# Phase bound for a lossy 2×2 coupler: which phase does passivity limit?

**Device.** My subject is an inverse-designed silicon splitter with two single-mode inputs and two single-mode outputs. Its pattern has no mirror plane. From either input, the loss is 1 dB, and the power that does arrive is shared 60:40 between the bar and cross outputs. The readings in this exercise are made up for this model device.

**Conventions.** Fields vary as $e^{-i\omega t}$, so propagation over a length $d$ multiplies an amplitude by $e^{+i\beta d}$. Amplitudes are power-normalised: $|a_j|^2$ is the power entering input $j$ and $|b_k|^2$ the power leaving output $k$. No light enters from the output side. Then

$$
b=Ta,\qquad T=\begin{pmatrix}t_{11}&t_{12}\\ t_{21}&t_{22}\end{pmatrix}.
$$

The second index names the input. Both bar amplitudes have modulus $|t|$ and both cross amplitudes have modulus $|r|$, neither of them zero. I write

$$
\eta=|t|^2+|r|^2=10^{-L/10},\qquad s=\frac{|t|^2}{\eta},
$$

where $L$ is the loss in dB. Absorbed, radiated and reflected power all count as loss.

The two cross-minus-bar phases are

$$
\varphi_1=\arg\frac{t_{21}}{t_{11}},\qquad \varphi_2=\arg\frac{t_{12}}{t_{22}} .
$$

The readings are $\varphi_1=$ 40° with input 1 lit and $\varphi_2=$ 130° with input 2 lit.

## Wrong attempt: one output phase put into the symmetric bound

**This attempt is wrong, and so is its answer.** I keep it to locate the error.

I light input 1, call the bar amplitude $t$ and the cross amplitude $r$, and write

$$
T=\begin{pmatrix}t&r\\ r&t\end{pmatrix}. \tag{W}
$$

The inputs $(1,\pm1)/\sqrt2$ are eigenvectors of this matrix, with eigenvalues $t\pm r$. A passive device cannot deliver more power than it receives, so $|t\pm r|^2\le1$. Expanding the squares with $\varphi_1$ as the relative phase gives

$$
|\cos\varphi_1|\le\frac{1-|t|^2-|r|^2}{2|t||r|}.
$$

For the stated loss and split the right side is 0.264. The phase $\varphi_1$, taken between 0 and $\pi$, would have to lie between 74.7° and 105°. My reading of 40° lies outside.

I then ask how much loss would make this reading possible. At fixed split, $2|t||r|=2\eta\sqrt{s(1-s)}$, and the bound becomes

$$
L\ge10\log_{10}\!\left[1+2\sqrt{s(1-s)}\,|\cos\varphi_1|\right].
$$

This gives a minimum loss of 2.43 dB. **Wrong answer:** the splitter must lose at least 2.43 dB, so the loss reading of 1 dB must be faulty.

## The symptom

I move the reference plane of output 2 outward by 80 nm along its guide. The guide is taken as lossless, with an assumed effective index of 2.4, at a vacuum wavelength of 1550 nm. The added phase is

$$
\delta=\frac{2\pi n_{\rm eff}d}{\lambda},
$$

which is 44.6°. The reading $\varphi_1$ becomes 84.6°, and the same formula now demands a loss of 0.383 dB instead of 2.43 dB.

The device has not changed. The plane move multiplies one output amplitude by a phase factor and leaves every output power as it was. A minimum loss that follows the choice of plane cannot be a property of the splitter.

The other input gives a second contradiction. At the original planes, putting $\varphi_2$ into the formula demands 2.12 dB. One device has received two different minimum losses from the same argument.

## The faulty line

The fault is line (W). It sets $t_{22}=t_{11}$ and $t_{12}=t_{21}$ as complex numbers, while the data give equality of the moduli. Equal moduli say nothing about the phases.

Mirror symmetry would supply the missing equalities. If a mirror exchanges input 1 with input 2 and output 1 with output 2, if the reference planes are placed symmetrically, and if the mode signs are chosen so that the mirror carries one mode into the other, then (W) holds. It implies $\varphi_1=\varphi_2$. My readings are 40° and 130°, so (W) is false for this device at these planes.

A mirror-symmetric coupler read at unequally placed output planes breaks (W) too. Moving output plane 2 outward multiplies $t_{21}$ and $t_{22}$ by $e^{i\delta}$, so

$$
\varphi_1\to\varphi_1+\delta,\qquad \varphi_2\to\varphi_2-\delta .
$$

The individual phases change and their sum stays fixed. The mended bound therefore has to be a bound on the sum.

## Mended derivation

**Step 1: passivity for every input.** The total output power is $a^\dagger T^\dagger T a$. Passivity requires it not to exceed $a^\dagger a$ for any $a$, including inputs that light both ports. With the equal moduli of this device,

$$
T^\dagger T=\begin{pmatrix}\eta&g\\ g^*&\eta\end{pmatrix},\qquad
g=t_{11}^*t_{12}+t_{21}^*t_{22}.
$$

The eigenvalues are $\eta\pm|g|$. The larger one is the greatest fraction of input power that can reach the outputs. The device is therefore passive if and only if

$$
\eta+|g|\le1 .
$$

**Step 2: the overlap $g$.** Let $\theta_{jk}=\arg t_{jk}$. Then $\theta_{12}-\theta_{11}=\theta_{22}-\theta_{11}+\varphi_2$ and $\theta_{22}-\theta_{21}=\theta_{22}-\theta_{11}-\varphi_1$. Hence

$$
g=|t||r|\,e^{i(\theta_{22}-\theta_{11})}\left(e^{i\varphi_2}+e^{-i\varphi_1}\right).
$$

Taking out the mean phase of the two terms gives

$$
g=2|t||r|\,e^{i(\theta_{22}-\theta_{11})}\,e^{i(\varphi_2-\varphi_1)/2}\cos\bar\varphi,\qquad
\bar\varphi=\frac{\varphi_1+\varphi_2}{2}.
$$

**Step 3: the bound.** Inserting $|g|$ into the passivity condition yields

$$
\boxed{\;|\cos\bar\varphi|\le\frac{1-|t|^2-|r|^2}{2|t||r|}\;}
$$

Adding $2\pi$ to either reading shifts $\bar\varphi$ by $\pi$ and leaves $|\cos\bar\varphi|$ unchanged, so the phase branch does not matter.

The bound also does not depend on the reference planes. Moving an output plane multiplies a row of $T$ by a phase factor, and moving an input plane multiplies a column. Both operations leave

$$
\frac{t_{12}t_{21}}{t_{11}t_{22}}
$$

unchanged, and its argument is $\varphi_1+\varphi_2=2\bar\varphi$ modulo $2\pi$.

**Step 4: recovering the symmetric case.** For a mirror-symmetric coupler read at symmetric planes, $\varphi_1=\varphi_2=\varphi$, and therefore

$$
|\cos\varphi|\le\frac{1-|t|^2-|r|^2}{2|t||r|}.
$$

At zero loss the right side vanishes and $\varphi=\pm\pi/2$ modulo $2\pi$. Without the symmetry, zero loss requires $\varphi_1+\varphi_2=\pi$ modulo $2\pi$. It leaves $\varphi_1$ itself free, because a plane move can give it any value.

I can also bring my device to the symmetric form. Shifting output plane 2 by the phase $(\varphi_2-\varphi_1)/2$ makes both phase readings equal to $\bar\varphi$. A shift of an input plane then makes the two bar phases equal. With the assumed index, the output move is 80.7 nm. In these planes (W) is true, and the relative phase that enters it is $\bar\varphi$.

## If the moduli differ

The boxed result used equal bar moduli and equal cross moduli. For four nonzero amplitudes without that premise, let

$$
\eta_1=|t_{11}|^2+|t_{21}|^2,\qquad \eta_2=|t_{12}|^2+|t_{22}|^2 .
$$

Passivity means that $1-T^\dagger T$ has no negative eigenvalue. For a Hermitian 2×2 matrix this is equivalent to nonnegative diagonal entries and a nonnegative determinant: $\eta_1\le1$, $\eta_2\le1$ and

$$
|g|^2\le(1-\eta_1)(1-\eta_2).
$$

With $\Phi=\varphi_1+\varphi_2$, expanding $|g|^2$ gives

$$
\cos\Phi\le
\frac{(1-\eta_1)(1-\eta_2)-|t_{11}t_{12}|^2-|t_{21}t_{22}|^2}
{2|t_{11}t_{12}t_{21}t_{22}|}.
$$

The phase sum again appears, and neither reading appears alone. For equal moduli, $1+\cos\Phi=2\cos^2\bar\varphi$ turns this into the boxed bound.

## Size of the error for this splitter

The mean phase is 85°, and $|\cos\bar\varphi|$ is 0.0872, below the limit of 0.264. The readings are compatible with passivity. Given $\varphi_1=$ 40°, the bound admits $\varphi_2$ from 109° to 171°, up to multiples of a full turn. The reading of 130° lies inside.

The correct minimum loss at fixed split and fixed phases is

$$
L_{\min}=10\log_{10}\!\left[1+2\sqrt{s(1-s)}\,|\cos\bar\varphi|\right].
$$

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Phase put into the bound (degrees) | 40 | 85 |
| Minimum loss (dB) | 2.43 | 0.356 |
| Greatest transmitted power fraction | 1.39 | 0.862 |

The slip raises the minimum loss by 2.08 dB and reverses the verdict: the loss of 1 dB exceeds the true minimum. The wrong entry in the last row exceeds 1, which would mean gain.

The wrong minimum loss swings between zero and 2.97 dB as output plane 2 is moved outward, whereas the mended one stays at 0.356 dB. Both are plotted for the 60:40 split, with readings of 40° and 130° at the original planes, an assumed index of 2.4 and a wavelength of 1550 nm. The loss reading of 1 dB lies above the mended line at every plane position, but above the wrong curve only at some.

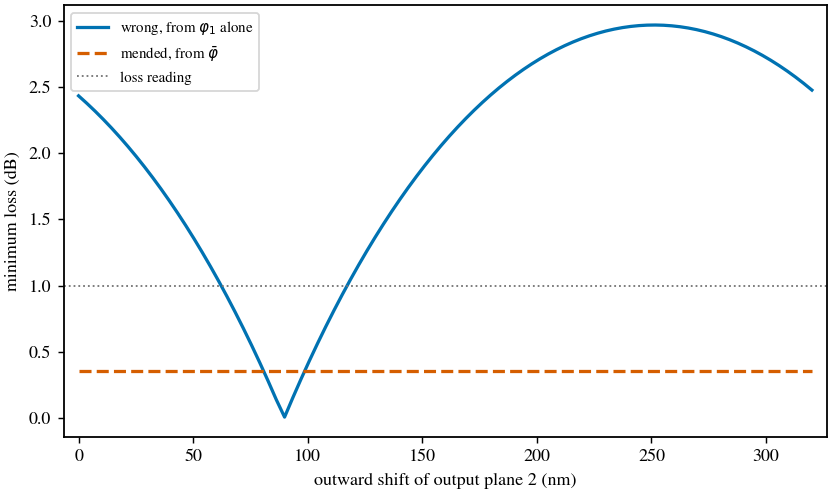

The last row can be tested by lighting both inputs with equal power. I place the input planes so that $\theta_{11}=\theta_{22}$ and give input 2 the phase $\psi$ relative to input 1. The transmitted fraction is

$$
\frac{P_{\rm out}}{P_{\rm in}}=\eta+2|t||r|\cos\bar\varphi\,
\cos\!\left(\psi+\frac{\varphi_2-\varphi_1}{2}\right).
$$

For my readings it peaks at $\psi=$ −45° with the value 0.862, and its minimum is 0.726. The whole fringe stays below 1.

The same formula limits the damage that the slip can do at this split. Since $|\cos\bar\varphi|$ and $|\cos\varphi_1|$ both lie between 0 and 1, the true and the wrong minimum losses both lie between 0 and

$$
10\log_{10}\!\left[1+2\sqrt{s(1-s)}\right],
$$

which is 2.97 dB. The error cannot exceed this value. It reaches it when $\varphi_1=0$ and $\varphi_2=\pi$: the single reading then demands the full 2.97 dB, while the phase sum permits a lossless coupler.